\section*{Length, velocity and acceleration forms of the dipole amplitude}

\subsection*{Statement}

Atomic units are used, with lengths in Bohr radii $a_0$ and energies in hartrees; $\alpha$ is the fine-structure constant. The electrons are nonrelativistic and the nucleus is a fixed point charge $Z$. Light polarised along $z$ acts in first order and in the dipole approximation. The Hamiltonian is
\begin{equation}
H=\sum_i\Bigl(-\tfrac12\nabla_i^2-\frac{Z}{r_i}\Bigr)+\sum_{i<j}\frac1{r_{ij}},
\end{equation}
and three one-electron sums are defined by
\begin{equation}
D=\sum_i z_i,\qquad P=\sum_i\frac{\partial}{\partial z_i},\qquad F=Z\sum_i\frac{z_i}{r_i^3}.
\end{equation}
For a bound initial state $\Psi$, a final state $\Phi$ and a transition energy $\omega>0$, write $\langle O\rangle=\langle\Phi|O|\Psi\rangle$. The length, velocity and acceleration amplitudes are
\begin{equation}\label{eq:forms}
M_L=\langle D\rangle,\qquad M_V=-\frac{\langle P\rangle}{\omega},\qquad M_A=\frac{\langle F\rangle}{\omega^2}.
\end{equation}
Each gives an oscillator strength $f_X=2\omega|M_X|^2$, with $X=L,V,A$. If $\Phi$ is a continuum state normalised per unit energy, $f_X$ is a density in energy and the cross section is $\sigma_X=2\pi^2\alpha f_X$.

\begin{enumerate}
\item If $\Psi$ and $\Phi$ are eigenstates of $H$ and $\omega=E_\Phi-E_\Psi$, then
\begin{equation}\label{eq:equal}
M_L=M_V=M_A.
\end{equation}
\item If they are eigenstates of a one-electron Hamiltonian $h=-\frac12\nabla^2+U$, with $U$ Hermitian and possibly nonlocal, and $\omega$ is their energy difference, then
\begin{equation}\label{eq:nonlocal}
M_L-M_V=\frac{\langle[U,z]\rangle}{\omega}.
\end{equation}
\item For any fixed pair of states with $\langle P\rangle\ne0$, the quantities
\begin{equation}\label{eq:inv}
\sqrt{f_Lf_V}=2\,|\langle D\rangle\langle P\rangle|,\qquad Q=\frac{M_LM_A}{M_V^2}
\end{equation}
are independent of the value used for $\omega$.
\item In the model of H$^-$ photodetachment defined below, all three cross sections start as the cube of the photoelectron momentum $k$, in the proportion $\sigma_L:\sigma_V:\sigma_A=1:2.62:47.6$. As $k\to\infty$, $\sigma_L/\sigma_V\to4$ and $\sigma_A/\sigma_V\to1.27$.
\end{enumerate}

\subsection*{Proof of the general relations}

A local potential commutes with $D$, and $[-\frac12\nabla^2,z]=-\partial/\partial z$. The kinetic energy commutes with $P$, so $[H,P]$ is minus the sum of the $z_i$ derivatives of the potential energy. The repulsion drops out of this sum pair by pair, because $(\partial/\partial z_i+\partial/\partial z_j)\,r_{ij}^{-1}=0$. The nuclear term gives $\partial(-Z/r)/\partial z=Zz/r^3$. Hence
\begin{equation}
[H,D]=-P,\qquad [H,P]=-F.
\end{equation}
Between eigenstates $\langle[H,O]\rangle=\omega\langle O\rangle$, the surface terms vanishing because $\Psi$ is bound. The choice $O=D$ gives $M_L=M_V$ and the choice $O=P$ gives $M_V=M_A$, which proves \eqref{eq:equal}.

For the one-electron Hamiltonian, $[h,z]=-\partial/\partial z+[U,z]$. Its matrix element is $\omega M_L=\omega M_V+\langle[U,z]\rangle$, which is \eqref{eq:nonlocal}.

At fixed states, \eqref{eq:forms} gives $f_X\propto\omega^p$ with $p=1,-1,-3$ for $L,V,A$. The energy therefore cancels from $f_Lf_V$, and also from $Q=\langle D\rangle\langle F\rangle/\langle P\rangle^2$. If $Q\ne1$, no choice of $\omega$ makes all three amplitudes equal.

\subsection*{Scaling with nuclear charge}

Measuring lengths in units of $1/Z$ turns $H$ into $Z^2(H_0+W/Z)$, where the hydrogenic part $H_0$ and the repulsion $W$ are free of $Z$. The operators $D$, $P$ and $F$ scale as $Z^{-1}$, $Z$ and $Z^3$. Suppose that two real bound eigenstates have expansions in $1/Z$, with $\omega=Z^2(\omega_0+\omega_1/Z+\dots)$, $\langle D\rangle=Z^{-1}(d_0+d_1/Z+\dots)$ and $d_0\ne0$. Then
\begin{equation}
f=2\omega_0d_0^2+\frac{2\omega_1d_0^2+4\omega_0d_0d_1}{Z}+O(Z^{-2}).
\end{equation}
For $\omega_0\ne0$ the oscillator strength tends to a constant. For $\omega_0=0$ and $\omega_1\ne0$ it falls as $1/Z$, and \eqref{eq:equal} requires $\langle P\rangle=O(1)$ and $\langle F\rangle=O(Z)$. These lie one and two powers of $Z$ below the dimensional estimates. For such a transition the zeroth-order functions give the leading length amplitude, but zero for the other two.

\subsection*{The H$^-$ model}

Set $Z=1$. The normalised orbitals $u_s=(s^3/\pi)^{1/2}e^{-sr}$ have overlaps $S_{st}=8(st)^{3/2}/(s+t)^3$. With $S=S_{ab}$ and $a>b$, the spatial parts of the two singlet states are assumed to be
\begin{equation}
\Psi=\frac{u_a(1)u_b(2)+u_b(1)u_a(2)}{\sqrt{2(1+S^2)}},\qquad
\Phi=\frac{u_1(1)\chi(2)+\chi(1)u_1(2)}{\sqrt2}.
\end{equation}
Here $u_1$ is the hydrogen ground state, and $\chi=(2k/\pi)^{1/2}j_1(kr)Y_{10}$ is a free $p$ wave of energy $\varepsilon=k^2/2$, normalised per unit energy. All numbers in this entry belong to this model.

The matrix elements of $-\frac12\nabla^2$ and $1/r$ between $u_s$ and $u_t$ are $stS_{st}/2$ and $(s+t)S_{st}/2$. The density $u_s^2$ produces the potential $[1-(1+sr)e^{-2sr}]/r$. This gives the direct integral $J=ab(a^2+3ab+b^2)/(a+b)^3$ and the exchange integral $5(a+b)S^2/16$, so the mean energy of $\Psi$ is
\begin{equation}
E=\frac{\frac12(a^2+b^2)-(a+b)+J+S^2\bigl[ab-\frac{11}{16}(a+b)\bigr]}{1+S^2}.
\end{equation}
Minimisation gives $a=1.039$, $b=0.2832$ and $E=-0.51330$. The detachment energy is $I=-\frac12-E$, equal to 0.362 eV. With $\kappa^2=2I$, the photon energy is $\omega=(\kappa^2+k^2)/2$.

Since $\chi$ is orthogonal to every $s$ orbital, each amplitude reduces to a one-electron element between $\chi$ and $g$, the projection of $\sqrt2\,\Psi$ on $u_1$:
\begin{equation}
g=Y_{00}\sum_{s=a,b}w_se^{-sr},\qquad
w_a=\frac{16(ab)^{3/2}}{(1+b)^3\sqrt{1+S^2}},\qquad
w_b=\frac{16(ab)^{3/2}}{(1+a)^3\sqrt{1+S^2}}.
\end{equation}
The angular integral is $1/\sqrt3$. Writing $M_X=(2k/3\pi)^{1/2}m_X$ gives
\begin{equation}\label{eq:sigma}
\sigma_X=\frac{8\pi}{3}\,\alpha\,\omega k\,m_X^2 .
\end{equation}
The radial integrals follow from $\int_0^\infty j_1(kr)e^{-sr}\,dr=k^{-1}[1-(s/k)\arctan(k/s)]$ and its second and third derivatives with respect to $s$:
\begin{equation}\label{eq:m}
\begin{aligned}
m_L&=\sum_sw_s\frac{8sk}{(s^2+k^2)^3},\\
m_V&=\frac1\omega\sum_sw_s\frac{2sk}{(s^2+k^2)^2},\\
m_A&=\frac1{\omega^2k}\sum_sw_s\Bigl(1-\frac sk\arctan\frac ks\Bigr).
\end{aligned}
\end{equation}

The difference $m_L-m_V$ is an instance of \eqref{eq:nonlocal}. Put $v=(-\frac12\nabla^2+I)g$ and $U=-|v\rangle\langle v|/\langle g|v\rangle$. Then $hg=-Ig$, and $U\chi=0$ because $v$ is spherical, so $g$ and $\chi$ are eigenstates of $h$ separated by $\omega$. The commutator element is $\langle\chi|z|v\rangle$. Each exponential contributes $(I-s^2/2+s/r)e^{-sr}$ to $v$, whence
\begin{equation}\label{eq:defect}
\omega(m_L-m_V)=\sum_sw_s\Bigl[\frac{4sk(\kappa^2-s^2)}{(s^2+k^2)^3}+\frac{2sk}{(s^2+k^2)^2}\Bigr].
\end{equation}
The first term measures the mismatch between the exponents and $\kappa$. The second comes from the $s/r$ term and sums to $\omega m_V$.

\subsection*{Small and large momentum}

Define the moments $\mu_n=w_aa^n+w_bb^n$. For $k\ll\kappa$ and $k\ll b$, expansion of \eqref{eq:m} and of $\omega^p$ in \eqref{eq:sigma} gives $\sigma_X=B_Xk^3[1-C_Xk^2+O(k^4)]$, with
\begin{equation}\label{eq:threshold}
\begin{aligned}
B_L&=\frac{512\pi}{3}\alpha I\mu_{-5}^2, & C_L&=\frac{6\mu_{-7}}{\mu_{-5}}-\frac1{2I},\\
B_V&=\frac{32\pi}{3}\frac{\alpha\mu_{-3}^2}{I}, & C_V&=\frac{4\mu_{-5}}{\mu_{-3}}+\frac1{2I},\\
B_A&=\frac{8\pi}{27}\frac{\alpha\mu_{-2}^2}{I^3}, & C_A&=\frac{6\mu_{-4}}{5\mu_{-2}}+\frac3{2I}.
\end{aligned}
\end{equation}
The ratios of the $B_X$ are the threshold proportion of statement 4. The crossover of an expansion is placed where its first correction equals its leading term in magnitude. Here that is $\varepsilon=1/(2C_X)$, or 0.370, 0.162 and 0.109 eV for $L$, $V$ and $A$.

For $k\gg a$ and $k\gg\kappa$, expansion in $1/k$ with $\arctan(k/s)=\pi/2-s/k+\dots$ gives
\begin{equation}\label{eq:large}
\begin{aligned}
\sigma_V&=\frac{64\pi\alpha\mu_1^2}{3k^7}\Bigl[1-\frac{\kappa^2+4\mu_3/\mu_1}{k^2}+O(k^{-4})\Bigr],\\
\frac{m_V}{m_L}&=\frac12\Bigl[1+\frac{\mu_3/\mu_1-\kappa^2}{k^2}+O(k^{-4})\Bigr],\\
\frac{m_A}{m_V}&=\frac1\zeta\Bigl[1-\frac{\pi\zeta}{2k}+O(k^{-2})\Bigr],
\end{aligned}
\end{equation}
where $\zeta=\mu_1/\mu_0=-g'(0)/g(0)=0.888$. Squaring the two ratios completes the proof of statement 4. Their crossovers lie at $\varepsilon=13.5$ eV and $\varepsilon=26.5$ eV respectively.

The limit $m_L/m_V\to2$ holds for any $a$ and $b$, because the second term of \eqref{eq:defect} falls as $k^{-3}$ and the first as $k^{-5}$. The acceleration and velocity forms merge at large $k$ if $g$ obeys the nuclear cusp condition $\zeta=Z=1$.

The invariant $Q$ equals $2\mu_{-5}\mu_{-2}/(3\mu_{-3}^2)=2.63$ at threshold and tends to $2/\zeta=2.25$ at large $k$. In neither limit can a change of $I$ reconcile the three forms.

\subsection*{Ratio of the exponents}

At threshold the inner ($s=a$) term of \eqref{eq:m}, divided by the outer ($s=b$) term, is
\begin{equation}
\Bigl(\frac{1+a}{1+b}\Bigr)^3\Bigl(\frac ba\Bigr)^n,\qquad n=5,3,2\ \text{for}\ L,V,A.
\end{equation}
For $b/a\to0$ at fixed $a$, the threshold amplitudes thus reduce to the outer term, with these relative corrections. At the energy minimum they are 0.00603, 0.0812 and 0.298. In the opposite limit, $a-b\to0$ at fixed $a+b$ and $\omega$, a single exponential again results. The correction is then of order $(a-b)^2$, since $\Psi$ is symmetric in $a$ and $b$.

In the length and velocity forms the inner term gains on the outer as $k$ grows, because $(b^2+k^2)/(a^2+k^2)$ increases. The two are equal at
\begin{equation}
k^2=\frac{a^2-qb^2}{q-1},\qquad q=\Bigl(\frac{aw_a}{bw_b}\Bigr)^{1/\nu},
\end{equation}
with $\nu=3$ for length and $\nu=2$ for velocity. The inner term takes over at $\varepsilon=8.28$ eV in the length form and at $\varepsilon=3.70$ eV in the velocity form.

\subsection*{Detachment energy}

Now let $I$ vary while the wave functions stay fixed. It enters $\sigma_X$ through $\omega^p$, which is $I^p(1+pk^2/\kappa^2+\dots)$ for $\kappa\gg k$ and $\varepsilon^p(1+p\kappa^2/k^2+\dots)$ for $\kappa\ll k$. In a window $\kappa\ll k\ll b$ the three cross sections therefore follow different powers: $\sigma_L\propto k^5$, $\sigma_V\propto k$ and $\sigma_A\propto k^{-3}$. The mean $\sqrt{\sigma_L\sigma_V}$ keeps the $k^3$ law. The variational value $\kappa/b=0.576$ puts the two ends of this window within a factor of two of each other.

Let $\overline{s^2}$ be the mean of $a^2$ and $b^2$ with weights $w_ss/(s^2+k^2)^3$. Then \eqref{eq:m} gives
\begin{equation}\label{eq:ratio}
\frac{m_V}{m_L}=\frac{k^2+\overline{s^2}}{2k^2+4I}.
\end{equation}
For $I>a^2/4$ this ratio is below 1 at every $k$. For $I<I_c=\mu_{-3}/(4\mu_{-5})$ it starts above 1 and tends to $\frac12$, so the length and velocity curves cross. The variational $I$ lies below $I_c=0.586$ eV, and a root of $k^2=\overline{s^2}-4I$ lies at $\varepsilon=0.657$ eV. At that point $\sigma_A/\sigma_V=7.91$, so agreement of two forms at one energy does not imply \eqref{eq:equal}.

For a single exponential, dimensional analysis leaves $m_V/m_L$ a function of $\xi=k^2/s^2$ and $y=\kappa/s$. By \eqref{eq:ratio} it is $(1+\xi)/[2(y^2+\xi)]$, and the line shapes are
\begin{equation}
\sigma_L\propto\frac{\xi^{3/2}(y^2+\xi)}{(1+\xi)^6},\qquad
\sigma_V\propto\frac{\xi^{3/2}}{(y^2+\xi)(1+\xi)^4}.
\end{equation}
Setting the logarithmic derivatives to zero places the maxima at the positive roots of
\begin{equation}\label{eq:peaks}
7\xi_L^2-(5-9y^2)\xi_L-3y^2=0,\qquad 7\xi_V^2-(1-5y^2)\xi_V-3y^2=0.
\end{equation}
Expansion of the roots gives
\begin{equation}
\begin{aligned}
y\ll1:&\quad \xi_L=\tfrac57-\tfrac{24}{35}y^2+\dots, & \xi_V&=\tfrac17+\tfrac{16}{7}y^2+\dots,\\
y\gg1:&\quad \xi_L=\tfrac13+\tfrac{8}{81}y^{-2}+\dots, & \xi_V&=\tfrac35-\tfrac{48}{125}y^{-2}+\dots.
\end{aligned}
\end{equation}
The maxima exchange order at $y=1$, where $\sigma_L=4\sigma_V$ for every $k$ and both peak at $\xi=\frac37$. The geometric mean is proportional to $\xi^{3/2}/(1+\xi)^5$ and peaks at $\xi=\frac37$ for every $y$.

With $s=b$ and the variational $I$, \eqref{eq:peaks} puts the length and velocity maxima at $\varepsilon=0.598$ and $0.363$ eV. With both exponentials they move to 0.618 and 0.411 eV.

\subsection*{Cross sections and their integral}

Equations \eqref{eq:sigma} and \eqref{eq:m}, with the variational $a$, $b$ and $I$, give the following values in units of $a_0^2=0.280$~\AA$^2$.

\begin{center}
\begin{tabular}{ccccc}
\hline
$\varepsilon$ (eV) & $\sigma_L$ & $\sigma_V$ & $\sigma_A$ & $\sqrt{\sigma_L\sigma_V}$\\
\hline
0.1 & 0.526 & 1.03 & 14.7 & 0.737\\
0.5 & 1.97 & 2.19 & 19.1 & 2.07\\
2 & 0.928 & 0.753 & 3.88 & 0.836\\
10 & 0.0972 & 0.0806 & 0.139 & 0.0885\\
30 & 0.0199 & 0.00969 & 0.00869 & 0.0139\\
\hline
\end{tabular}
\end{center}

By \eqref{eq:inv}, the last column is independent of $I$ at each $\varepsilon$. Since $m_L$ and $m_V$ are positive, $\sqrt{f_Lf_V}=-2\langle g|z|\chi\rangle\langle\chi|\partial_z|g\rangle$. The waves $\chi$ are complete among functions with angular part $Y_{10}$, and integration by parts gives $-2\langle g|z\,\partial_z|g\rangle=\langle g|g\rangle$. Therefore
\begin{equation}
\int_0^\infty\sqrt{\sigma_L\sigma_V}\,d\varepsilon=2\pi^2\alpha\,\langle g|g\rangle,\qquad
\langle g|g\rangle=\frac{w_a^2}{4a^3}+\frac{w_b^2}{4b^3}+\frac{4w_aw_b}{(a+b)^3}.
\end{equation}
The geometric mean thus carries a total oscillator strength of 1.50 in this channel, whatever detachment energy is used.

Equations \eqref{eq:sigma} and \eqref{eq:m}, evaluated with the variational $a$, $b$ and $I$ as in the table, give the three cross sections plotted against $\varepsilon$ together with the geometric mean $\sqrt{\sigma_L\sigma_V}$. All rise as $k^3$ from threshold, but with different coefficients. The length and velocity curves cross at $\varepsilon=0.657$ eV, where the acceleration curve is still higher by a factor of 7.91, and at no energy do all three meet.

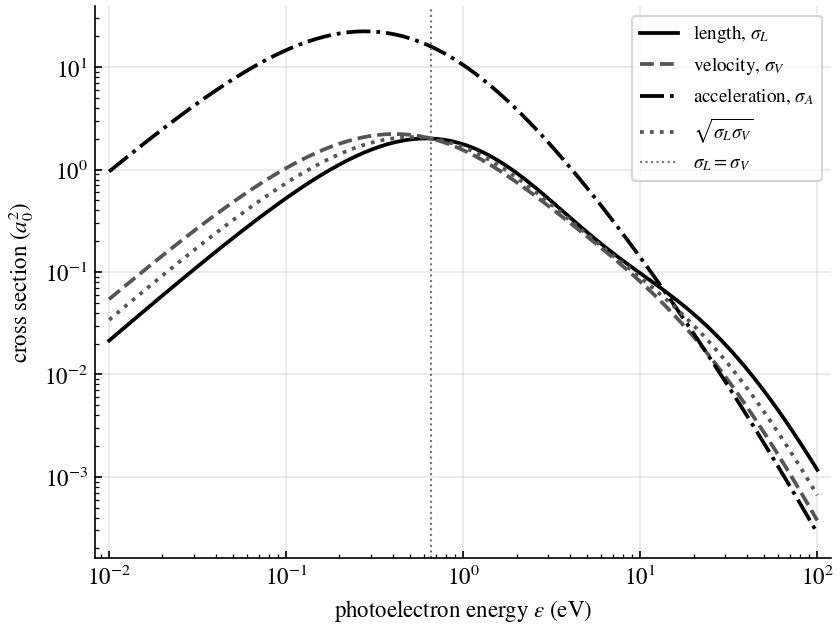

